# Popcorning at reflow: does a steam blister spread along the die pad, or crack the package?

A plastic package has 0.5 mm of moulding compound under its copper die pad. At 240 °C, absorbed water evaporates into a circular patch where the compound has come off the pad, and the pressure bulges the compound outwards. Either the delamination grows or the compound breaks. I know neither the pressure nor the size of the patch. Can I still tell which happens first? I would like to see it derived in two independent ways, and to know what each way assumes.

---

## Answer

Yes, if the compound acts as a thin elastic plate. Let it have thickness $t$, Young's modulus $E$, Poisson ratio $\nu$ and strength $s$, and let the interface have toughness $\Gamma$, an energy per unit area. The blister spreads first if

$$\Gamma<\Gamma^*=\frac{(1-\nu^2)\,s^2\,t}{6E},\tag{1}$$

and the compound cracks first if $\Gamma>\Gamma^*$. The pressure and the radius drop out because both kinds of failure are driven by the same bending moment at the rim.

### Model and conventions

The layer is isotropic, linearly elastic with $0\le\nu<1/2$, and free of stress before the pressure acts. The pad is rigid. The layer is detached over a circle of radius $a$ and clamped at its rim. The uniform pressure $p$ is the excess of the cavity over the surroundings, and it rises slowly from zero.

The deflection $w(r)$ and the coordinate $z$, measured from the midplane of the layer, both point away from the pad. The wet face is therefore $z=-t/2$. A prime means $d/dr$, and clamping means $w(a)=w'(a)=0$. Define

$$\bar E=\frac{E}{1-\nu^2},\qquad D=\frac{\bar E t^3}{12}.$$

In Kirchhoff plate theory, which takes $t\ll a$ and $w\ll t$, the radial and hoop strains are $-zw''$ and $-zw'/r$. The bending moments per unit length and the stresses are

$$M_r=D\left(w''+\nu\frac{w'}{r}\right),\quad M_\theta=D\left(\frac{w'}{r}+\nu w''\right),\quad \sigma_{r,\theta}=-\frac{12z}{t^3}M_{r,\theta}.\tag{2}$$

With these signs a positive moment stretches the wet face. Write $M_e=M_r(a)$ for the edge moment and $\sigma_e=6M_e/t^2$ for the edge stress on that face.

There are two failure criteria. The compound cracks when its largest tensile plate stress reaches $s$. The front advances when the energy release rate $G$, the energy made available per unit of newly detached area, reaches $\Gamma$.

### Route 1: solve for the shape, then balance the energy of the whole blister

**Shape.** The plate equation is

$$D\,\nabla^4w=p,\qquad \nabla^2w=\frac1r\,(rw')'.$$

Its axisymmetric homogeneous solutions are $1$, $r^2$, $\ln r$ and $r^2\ln r$. The last two have unbounded curvature at the centre and are dropped, which leaves $w=pr^4/(64D)+c_1r^2+c_2$. The condition $w'(a)=0$ gives $c_1=-pa^2/(32D)$, and $w(a)=0$ then gives $c_2=pa^4/(64D)$. Hence

$$w=\frac{p\,(a^2-r^2)^2}{64D}.\tag{3}$$

**Stress.** Putting (3) into (2),

$$M_r=\frac{p}{16}\left[(3+\nu)r^2-(1+\nu)a^2\right],\qquad M_\theta=\frac{p}{16}\left[(1+3\nu)r^2-(1+\nu)a^2\right].$$

Both are linear in $r^2$, so their extremes lie at the centre or the rim. At the centre both equal $-(1+\nu)pa^2/16$. At the rim $M_r=pa^2/8$ and $M_\theta=\nu pa^2/8$. Since $(1+\nu)/2<1$, the largest tension is the radial stress on the wet face at the rim:

$$\sigma_e=\frac{3pa^2}{4t^2}.\tag{4}$$

**Energy.** The volume of the cavity is proportional to the pressure:

$$V=\int_0^a w\,2\pi r\,dr=Cp,\qquad C=\frac{\pi a^6}{192D}.$$

The stored elastic energy is then $U=\tfrac12Cp^2$. Let the detached area grow by $dA=2\pi a\,da$ while the pressure changes by an arbitrary $dp$. The work done by the pressure, less the gain in stored energy, is available to the front:

$$G\,dA=p\,dV-dU=\left(p^2dC+Cp\,dp\right)-\left(\tfrac12p^2dC+Cp\,dp\right)=\tfrac12p^2\,dC.$$

The terms in $dp$ cancel. Thus $G$ is set by the present pressure, whether the cavity is sealed or is being fed with vapour. With $dC/da=\pi a^5/(32D)$,

$$G=\frac{p^2a^4}{128D}=\frac{3(1-\nu^2)\,p^2a^4}{32Et^3}.\tag{5}$$

**Comparison.** Setting $\sigma_e=s$ in (4) gives the cracking pressure $p_c$. Setting $G=\Gamma$ in (5) gives the delamination pressure $p_d$:

$$p_c=\frac{4st^2}{3a^2},\qquad p_d=\frac{1}{a^2}\sqrt{\frac{32\bar Et^3\Gamma}{3}}.\tag{6}$$

Both fall as $1/a^2$, so their ratio is independent of the radius:

$$\left(\frac{p_d}{p_c}\right)^2=\frac{6\bar E\,\Gamma}{s^2t}=\frac{\Gamma}{\Gamma^*}.\tag{7}$$

A rising pressure reaches $p_d$ first when $\Gamma<\Gamma^*$, which is (1).

### Route 2: a moment sum rule and a contour integral at the front

This route uses neither the shape (3) nor the volume of the blister.

**Edge moment from statics.** A central disc of radius $r$ carries the load $\pi r^2p$, so the shear force per unit length on its boundary has magnitude $pr/2$. The balance of moments on a ring element is then

$$(rM_r)'-M_\theta=\frac{pr^2}{2}.$$

Multiply by $r$, integrate from $0$ to $a$, and integrate the first term by parts:

$$a^2M_e-\int_0^a(M_r+M_\theta)\,r\,dr=\frac{pa^4}{8}.$$

By (2), $(M_r+M_\theta)\,r=D(1+\nu)(rw')'$. The remaining integral is therefore $D(1+\nu)\,a\,w'(a)$, which vanishes at a clamped rim. This leaves

$$M_e=\frac{pa^2}{8},\qquad \sigma_e=\frac{3pa^2}{4t^2}.\tag{8}$$

**The field near the front.** Take a length $\ell$ with $t\ll\ell\ll a$ and look at the region within $\ell$ of the front. Let $x=r-a$, so that the layer is detached for $x<0$. On this scale the front is straight. The hoop strain is smaller than the radial strain by a factor of order $\ell/a$, because $w'$ vanishes at the rim. In the limit $\ell/a\to0$ the region is in plane strain.

For a plane, quasi-static elastic field without body forces, with the crack lying along a straight interface, $G$ equals Rice's integral

$$J=\int\left(Wn_x-\mathbf T\cdot\frac{\partial\mathbf u}{\partial x}\right)ds.$$

Here $W$ is the strain energy density, $\mathbf u$ the displacement, $\mathbf n$ the outward normal of the path, $\mathbf T$ the traction on it and $ds$ its element of length. The path surrounds the tip and includes any loaded part of the crack faces.

Run it from the tip along the wet face to $x=-\ell$, across the layer, along the outer face to $x=+\ell$, back across the layer, and close it through the pad. Three pieces contribute nothing:

- In the rigid pad, $W=0$ and $\mathbf u=0$.
- On the outer face, $n_x=0$ and $\mathbf T=0$.
- At $x=+\ell$ the bonded layer is unstressed, since by Saint-Venant's principle the disturbance from the tip dies out over a distance of order $t$.

**The cut behind the front.** At $x=-\ell$ we have $n_x=-1$ and $T_x=-\sigma_{xx}$. The bending stress there is $\sigma_{xx}=-2\sigma_ez/t$. With no hoop strain and no stress through the thickness, $\varepsilon_{xx}=\sigma_{xx}/\bar E$ and $W=\sigma_{xx}^2/(2\bar E)$. The bending part of the integrand is $-W+\sigma_{xx}\varepsilon_{xx}=+W$, and its integral is

$$\int_{-t/2}^{t/2}\frac{1}{2\bar E}\left(\frac{2\sigma_ez}{t}\right)^2dz=\frac{\sigma_e^2\,t}{6\bar E}=\frac{M_e^2}{2D}.$$

Two terms remain. To leading order in $\ell/a$, the slope at the cut has magnitude $M_e\ell/D$ and the deflection is $M_e\ell^2/(2D)$. The shear force $pa/2$ times that slope is a fraction $8\ell/a$ of the bending term. The pressure on the wet face contributes $p$ times that deflection, a fraction $8\ell^2/a^2$. Both vanish in the limit, so

$$G=\frac{(1-\nu^2)\,\sigma_e^2\,t}{6E}.\tag{9}$$

**Comparison.** Equation (9) turns the toughness into a stress. The front advances when the edge stress reaches

$$\sigma_d=\sqrt{\frac{6\bar E\,\Gamma}{t}}=s\sqrt{\frac{\Gamma}{\Gamma^*}},\tag{10}$$

and the rim cracks when the same edge stress reaches $s$. As $\sigma_e$ grows it meets the smaller of the two first, and $\sigma_d<s$ is again (1). Inserting (8) into (9) gives $G=3(1-\nu^2)p^2a^4/(32Et^3)$, in agreement with (5).

### What each route assumes

**Both routes** take a linearly elastic layer without residual stress, a rigid pad, a clamped rim and slow loading. Both treat $\Gamma$ and $s$ as constants at the temperature in question. The strength $s$ is a nominal bending strength: it is compared with the plate stress (2), and not with the local field at the tip.

Both also need a thin plate and a small deflection. From (3) and (6), the central deflection at the cracking pressure is

$$\frac{w(0)}{t}=\frac{s\,a^2}{4\bar E\,t^2}.\tag{11}$$

The first failure occurs at or below that pressure. The rule is thus independent of $a$ within the range $t\ll a$ and $a^2\ll4\bar Et^2/s$.

**Route 1** needs the whole solution, and so a circular blister under uniform pressure that stays circular as it grows. It assumes that all the work not stored elastically goes into separating the interface. It needs no description of the tip region. Because it gives the stress everywhere, it proves that the rim is the most stressed place.

**Route 2** needs a length $\ell$ between $t$ and $a$, and the conditions for a path-independent $J$. It takes the rim as the site of cracking without proving it. In return it shows that the tip is loaded by a pure bending moment in the thin-plate limit. The proportion of opening to shear at the tip then does not change with $p$ or $a$, which is consistent with using a single $\Gamma$.

In Route 2 the circular shape fixes the value (8) of the edge moment, but it does not enter the bending integral that gives (9). For example, a long clamped strip of half-width $h\gg t$, with $y$ measured from its centre line, has $w=p(h^2-y^2)^2/(24D)$ and $M_e=ph^2/3$. The energy balance of Route 1 gives it $G=p^2h^4/(18D)$, which is again $M_e^2/(2D)$.

### Numbers for your package

Take $t$ = 0.5 mm and a model compound with assumed properties at 240 °C: $E$ = 1 GPa, $\nu$ = 0.35 and $s$ = 10 MPa. The results below belong to this model. Equation (1) gives $\Gamma^*$ = 7.31 J/m².

Compare a weak interface with an assumed toughness of 2 J/m² and a strong one with an assumed 20 J/m². For two assumed radii, (6) and (11) give:

| $a$ (mm) | $p_c$ (MPa) | $p_d$, weak (MPa) | $p_d$, strong (MPa) | $w(0)/t$ at $p_c$ |
|---|---|---|---|---|
| 3 | 0.370 | 0.194 | 0.613 | 0.079 |
| 5 | 0.133 | 0.0697 | 0.221 | 0.22 |

At either radius $p_d/p_c$ is 0.523 for the weak interface, which spreads first, and 1.65 for the strong one, where the compound cracks first.

The lines of $p_c$ and $p_d$ from (6) run parallel on logarithmic axes of pressure against radius, all with slope $-2$, so no change of $a$ alters their order. They are drawn for the model compound with $t$ = 0.5 mm: the line for $\Gamma$ = 2 J/m² lies below the cracking line, and the line for $\Gamma$ = 20 J/m² lies above it. A delamination line would coincide with the cracking line at $\Gamma=\Gamma^*$ = 7.31 J/m².

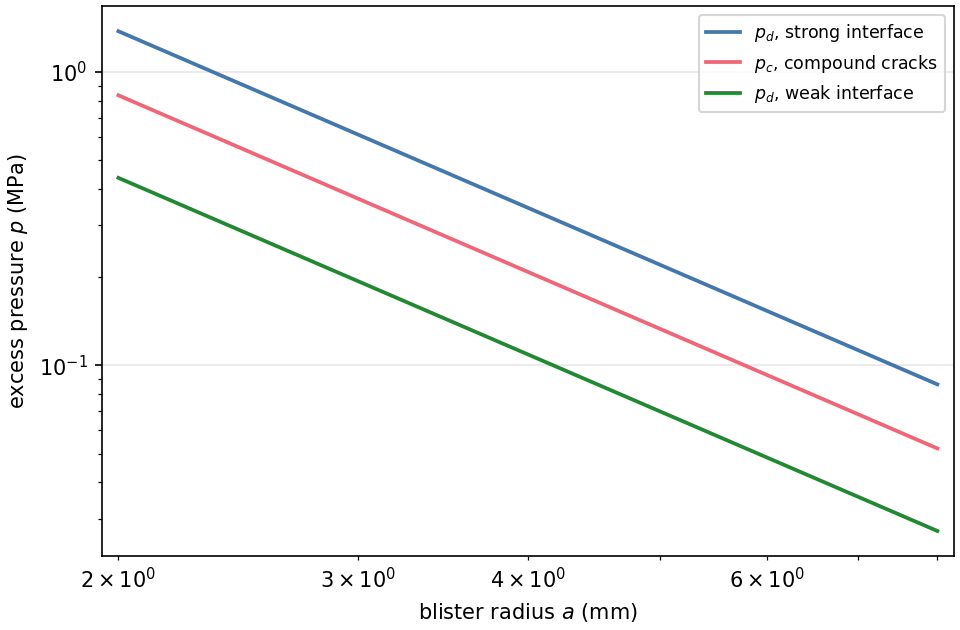

To turn a pressure into an amount of water, let the cavity hold an ideal vapour of molecular mass $m$ = 18 amu, with an outside pressure $p_0$ = 0.1 MPa. At absolute temperature $T$ the vapour density is $\rho=m(p+p_0)/(k_BT)$. At 240 °C the smaller blister starts to spread on the weak interface at 1.24 kg/m³, and it cracks on the strong one at 1.98 kg/m³.

**A flexible pad.** Now let the pad be an elastic plate of stiffness $D_p$ with a free back. By (8) the edge moment does not depend on stiffness, so pad and compound put equal and opposite loads on the bonded region, which stays flat. The stress in the compound is unchanged, while the two compliances $C$ add. Hence $G$ and $\Gamma^*$ are both multiplied by $1+D/D_p$.

The compiled room-temperature constants of copper (Blaschke) are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. Assume that they hold at the reflow temperature and that the pad is an untextured polycrystal described by the uniform-stress (Reuss) average. Its bulk, shear and plate moduli are

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \frac5\mu=\frac{4}{C_{11}-C_{12}}+\frac{3}{C_{44}},\qquad \bar E_p=\frac{4\mu(3\kappa+\mu)}{3\kappa+4\mu}.$$

This gives $\bar E_p$ = 127 GPa. For an assumed pad thickness $t_p$ = 0.2 mm and $D_p=\bar E_pt_p^3/12$, the ratio $D/D_p$ is 0.14 and the threshold rises to 8.34 J/m². Both verdicts stand.

### After the first event

Return to the rigid pad and take $\Gamma<\Gamma^*$. If the blister grows quasi-statically, with $G=\Gamma$ throughout, the pressure falls as $1/a^2$ by (6). The edge stress stays at $\sigma_d<s$ by (10), so the compound does not crack during such growth.

If evaporation instead holds the pressure at the value $p_d$ that started the growth, $G$ rises as the fourth power of the radius and the front is unstable. Suppose it is stopped, and clamped, at a radius $b$ where the pad ends. By (4) the static edge stress is then $\sigma_d\,(b/a)^2$, with $a$ the starting radius. The compound cracks after spreading if

$$\frac ba\ge\left(\frac{\Gamma^*}{\Gamma}\right)^{1/4}.$$

For the weak interface this ratio is 1.38. A blister that starts at a radius of 3 mm and keeps its pressure therefore ends in a crack if its front is stopped at 4.15 mm or beyond.